## The fixed-dot assumption behind virtual gates

Consider a silicon MOS double dot with plungers P1 and P2 and a barrier gate B between them. Virtual gates follow from the slopes of addition lines if each electron stays at a fixed position while the gates are swept. This section lets the electron move and derives the first correction.

### Premises and conventions

The vector $v=(v_1,v_B,v_2)$ holds the changes of the three gate voltages from an operating point, and $e>0$, so an electron has charge $-e$. The energy $\mu_i(v)$ is that of one electron in dot $i$ with the other dot empty. Its first addition line is the locus $\mu_i=\mu_R$, with $\mu_R$ the fixed reservoir level. The operating point is the corner where both lines meet, and slopes are tangents there, taken on the segments along which the other dot is empty. Tunnelling is neglected in the energies.

The electrostatics is linear: reservoirs keep their shape and trapped charges stay fixed. A voltage change then adds the potential energy $-e\sum_j v_j g_j(x)$, where $g_j(x)$ is the potential per volt on gate $j$ with all other conductors grounded. The coordinate $x$ runs from dot 1 to dot 2, and motion in the other directions is frozen.

### Where the assumption enters

If the electron in dot $i$ stays at $x_i$, then

$$\mu_i(v)=\mu_i(0)-e\sum_j A_{ij}v_j,\qquad A_{ij}=g_j(x_i).$$

The lever arms $A_{ij}$ are constants because the position is constant. Along an addition line $\mu_i$ does not change, so with the third gate fixed

$$\frac{dv_i}{dv_j}=-\frac{A_{ij}}{A_{ii}} .$$

Two slopes per dot therefore fix its row of $A$ up to the factor $A_{ii}$.

Two dots and three gates give a $2\times3$ matrix, which has no inverse. A third row, which defines the virtual barrier voltage as $w=v_B$, makes it square. For a mirror-symmetric device write $A_{11}=A_{22}=a$, $A_{1B}=A_{2B}=b$, $A_{12}=A_{21}=c$, with $r_B=b/a$ and $r_C=c/a<1$. The virtual voltages are

$$\begin{pmatrix}u_1\\ w\\ u_2\end{pmatrix}=N\begin{pmatrix}v_1\\ v_B\\ v_2\end{pmatrix},\qquad
N=\begin{pmatrix}1&r_B&r_C\\0&1&0\\r_C&r_B&1\end{pmatrix}.$$

Since $\det N=1-r_C^2\neq0$, the inverse exists:

$$N^{-1}=\frac{1}{1-r_C^2}\begin{pmatrix}1&-r_B(1-r_C)&-r_C\\0&1-r_C^2&0\\-r_C&-r_B(1-r_C)&1\end{pmatrix}.$$

Its columns are the gate combinations. The first moves $\mu_1$ alone and the third moves $\mu_2$ alone. The middle one changes the barrier by $w$ and both plungers by $-r_Bw/(1+r_C)$, which leaves both energies fixed. In energy units $\mu_i(v)=\mu_i(0)-e\,a\,u_i$. The addition-line slopes fix $r_B$ and $r_C$ but not $a$.

### Letting the electron move

Now let the electron sit in a harmonic well of frequency $\omega$ and effective mass $m$, centred at $x_i$ when $v=0$. Let each gate's field be uniform over the region that the electron covers:

$$g_j(x)=A_{ij}+G_{ij}(x-x_i).$$

With $y=x-x_i$ and the force $F_i=e\sum_jG_{ij}v_j$, completing the square gives

$$\tfrac12m\omega^2y^2-F_iy=\tfrac12m\omega^2\left(y-\frac{F_i}{m\omega^2}\right)^2-\frac{F_i^2}{2m\omega^2}.$$

The well moves without changing its frequency, so the zero-point energy stays the same. With $\lambda=e/(m\omega^2)$,

$$\mu_i(v)=\mu_i(0)-e\left[\sum_jA_{ij}v_j+\frac{\lambda}{2}\Big(\sum_jG_{ij}v_j\Big)^2\right].$$

The added term is the first correction. It lowers the energy for either sign of the force. Differentiation gives the local lever arms

$$L_{ij}(v)=-\frac1e\frac{\partial\mu_i}{\partial v_j}=A_{ij}+\lambda G_{ij}\sum_kG_{ik}v_k .$$

The electron is displaced by $\lambda\sum_kG_{ik}v_k$, so $L_{ij}$ is $g_j$ evaluated at the displaced centre. The slopes become $-L_{ij}/L_{ii}$ and vary along the line.

### Correcting the virtual barrier

Let each dot lie where its own plunger's potential has zero gradient, $G_{11}=G_{22}=0$. For dot 1 write $G_{1B}=G_B$ and $G_{12}=G_C$; mirror symmetry reverses both signs for dot 2. Along the uncorrected virtual barrier both plungers change by

$$p_1=-\frac{b}{a+c}\,w .$$

The sum $\sum_jG_{ij}v_j$ is then $\pm\gamma w$, with

$$\gamma=G_B-\frac{b}{a+c}G_C .$$

The linear terms cancel, and each dot energy shifts by

$$\delta\mu=-\frac{e\lambda\gamma^2}{2}\,w^2 .$$

An extra voltage $p_2$ on both plungers contributes $-e(a+c)p_2$. Cancelling $\delta\mu$ at order $w^2$ requires

$$p_2=-\frac{\lambda\gamma^2}{2(a+c)}\,w^2 .$$

Inserting $p_1+p_2$ into the full energy leaves

$$\delta\mu'=-e\lambda\left[\gamma G_C\,w\,p_2+\tfrac12G_C^2p_2^2\right],$$

which starts at order $w^3$.

### Size in a model MOS double dot

The following parameters are assumed for a model device.

| Quantity | Assumed value |
|---|---|
| $a,\ b,\ c$ | 0.10, 0.05, 0.02 |
| $G_B$ | 0.002 nm$^{-1}$ |
| $G_C$ | 0.0004 nm$^{-1}$ |
| $\hbar\omega$ | 3 meV |
| $m$ | 0.2 electron masses |

They give $\lambda=$ 42.3 nm²/mV. For a barrier change $w=$ 50 mV the results are:

| Result | Value |
|---|---|
| Displacement $\lambda\gamma w$ of dot 1 towards the barrier | 3.88 nm |
| Linear plunger compensation $p_1$ | −20.8 mV |
| Energy shift $\delta\mu$ left by it | −0.178 meV |
| Second-order compensation $p_2$ | −1.48 mV |
| Energy shift $\delta\mu'$ after both | 0.00229 meV |

The second-order voltage is 7.1 % of the linear one. At 0.1 K the thermal energy $k_BT$ is 0.00862 meV. The uncorrected shift exceeds it in magnitude, while the shift after the second-order compensation lies below it.

The barrier change $w$ is varied in the plot, which shows the magnitudes of $\delta\mu$ and $\delta\mu'$ for the device parameters assumed above, with $k_BT$ at 0.1 K for comparison. With linear compensation alone, the shift reaches $k_BT$ at $w=$ 11.0 mV. With the second-order compensation it stays below $k_BT$ up to a considerably larger barrier change, but rises more steeply.

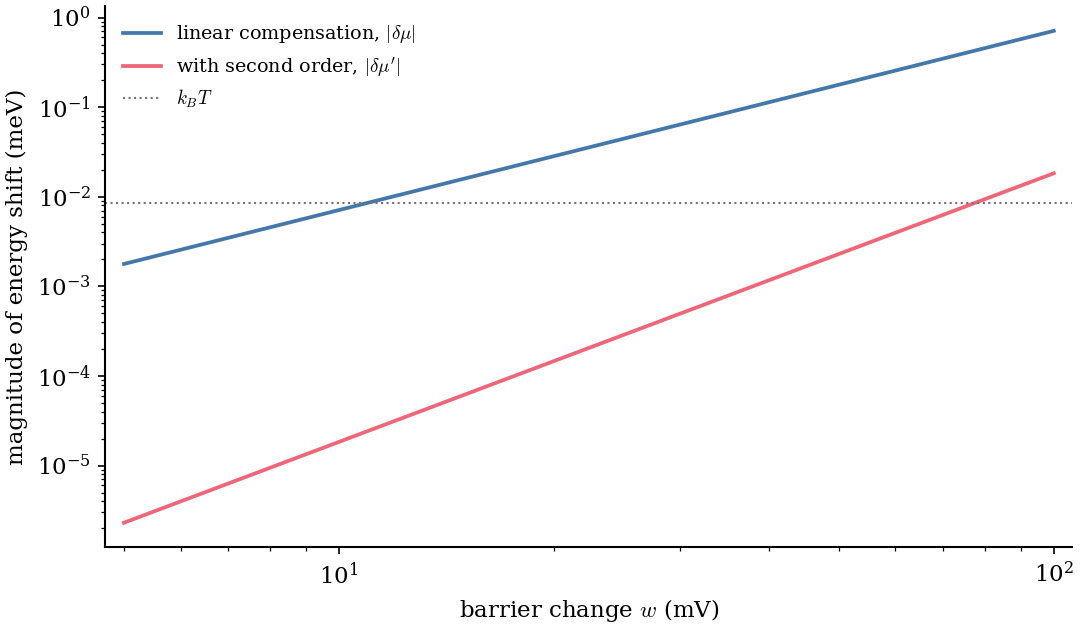

### What the measured slopes then mean

With $v_2=0$, the addition line of dot 1 is the parabola

$$v_1=-\frac ba v_B-\frac{\lambda G_B^2}{2a}v_B^2 .$$

Its tangent at the operating point still gives $r_B=b/a$. A straight chord from $v_B=-W$ to $v_B=0$ instead gives

$$r_B^{\text{chord}}=\frac ba-\frac{\lambda G_B^2}{2a}W .$$

For $W=$ 50 mV the model's chord ratio is 0.458, against the tangent ratio 0.500. Using the chord therefore puts an error into the linear virtual gates themselves.

The curvature also supplies the correction. With $v_2$ included, dot 1 has the addition surface

$$v_1=-r_Bv_B-r_Cv_2-\frac{\lambda}{2a}\left(G_Bv_B+G_Cv_2\right)^2 .$$

Its second derivatives at the operating point give $\lambda G_B^2/a$, $\lambda G_BG_C/a$ and $\lambda G_C^2/a$. These combinations and the two tangent ratios determine

$$p_2=-\frac{\lambda\gamma^2/a}{2(1+r_C)}\,w^2,$$

so the second-order compensation needs no energy calibration. Converting the shift $\delta\mu$ to energy still requires $a$.